Flux and boundary condition

Consider F atoms, dilute in He, diffusing steadily in one dimension to a planar Si surface. Gas and surface share temperature T, no atoms are lost in the gas, and d ≫ D/v. Here n_b is the density measured at distance d, n_s the density extrapolated to the surface, D the diffusivity, v = √(8kT/πm_F) the mean speed, k Boltzmann's constant and g the reaction probability per impact.

Let the velocity distribution at the surface be a Maxwellian plus a part odd in the normal velocity. The odd part carries the net flux J, half of it in the incident atoms, so

J = g(n_s v/4 + J/2), J = D(n_b − n_s)/d.

Counting atoms, length and time as dimensions, J, n_b, v, D and d form two groups, J/(n_b v) and vd/D. With β = vd/(4D), eliminating n_s gives the apparent probability

g_app ≡ 4J/(n_b v) = g/(1 + bg), b = β − 1/2.

The true value is recovered from g = g_app/(1 − b g_app).

Regimes in g, d and pressure

For hard spheres with contact distance σ, the first Chapman–Enskog approximation is D = [3/(8nσ²)]√(kT/2πμ), with n = p/kT and μ the reduced mass. Hence

β = (8/3)(pσ²d/kT)√[m_He/(m_He + m_F)].

Thus pressure p and distance d enter β through their product.

Small g at fixed β: g_app = g − bg² + …; the surface controls the flux.
Large β at fixed g: g_app = 1/β − (1/g − 1/2)/β² + …; J tends to n_b D/d and loses its dependence on g.
Crossover: g_app = g/2 at bg = 1, or d = (D/v)(4/g + 2).

The error changes sign at d = 2D/v, outside the premise d ≫ D/v. Within that premise, g_app underestimates g.

Temperature

Let g = g₀exp(−E/kT), with p and d fixed. Since β ∝ 1/T, the apparent activation energy kT² d(ln g_app)/dT is

E_app = (E + gβkT)/(1 + bg).

For g ≪ 1 and any gβ, this becomes

E_app = kT + (E − kT)/(1 + gβ).

It tends to E − gβ(E − kT) at small gβ, and to kT + (E − kT)/(gβ) at large gβ. Holding v and D fixed in the derivative removes the term gβkT and leaves E/(1 + gβ). The removed term equals E at gβ = E/kT.

Numbers

Take T = 300 K, p = 1 torr, d = 1 cm and an assumed σ = 0.25 nm. Then D = 646 cm²/s, v = 578 m/s, vd/D = 89.5 and β = 22.4. The crossover lies at g = 0.0457.

The crossover from surface control to diffusion control is plotted as g_app against g, with T, p, d and σ held at the values above. The curve follows g_app = g at small g and levels off just below 1/β = 0.0447 as g approaches 1. At the marked crossover it has fallen to half the true value.

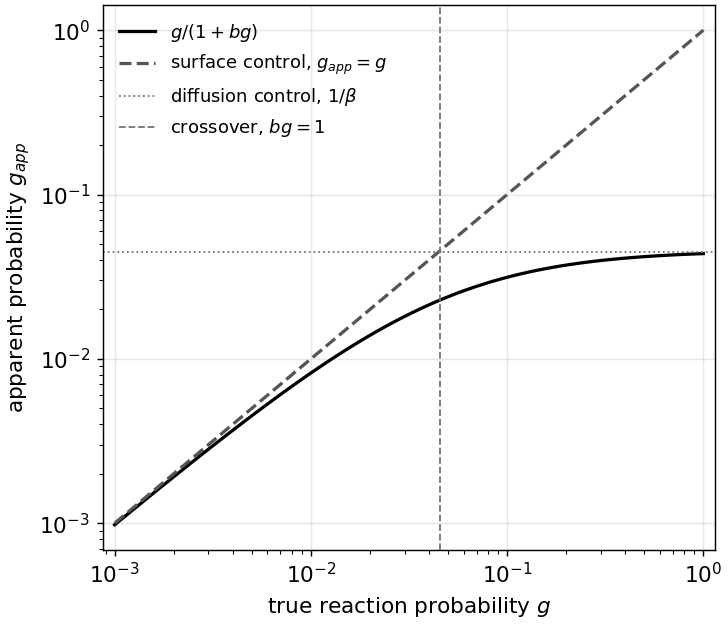

The table uses assumed values of g and an assumed E = 100 meV; energies are in meV. The last column holds v and D fixed.

g | g_app | E_app | E/(1 + bg)
0.002 | 0.00192 | 96.9 | 95.8
0.05 | 0.0239 | 61.6 | 47.8
0.5 | 0.0419 | 32.6 | 8.38

For g = 0.002, the crossover requires d = 22.4 cm at the stated pressure, or p = 22.4 torr at the stated distance. Heating at fixed p and d does not reach it in this model: gβ ∝ exp(−E/kT)/T peaks at kT = E, where it is 0.204, below 1.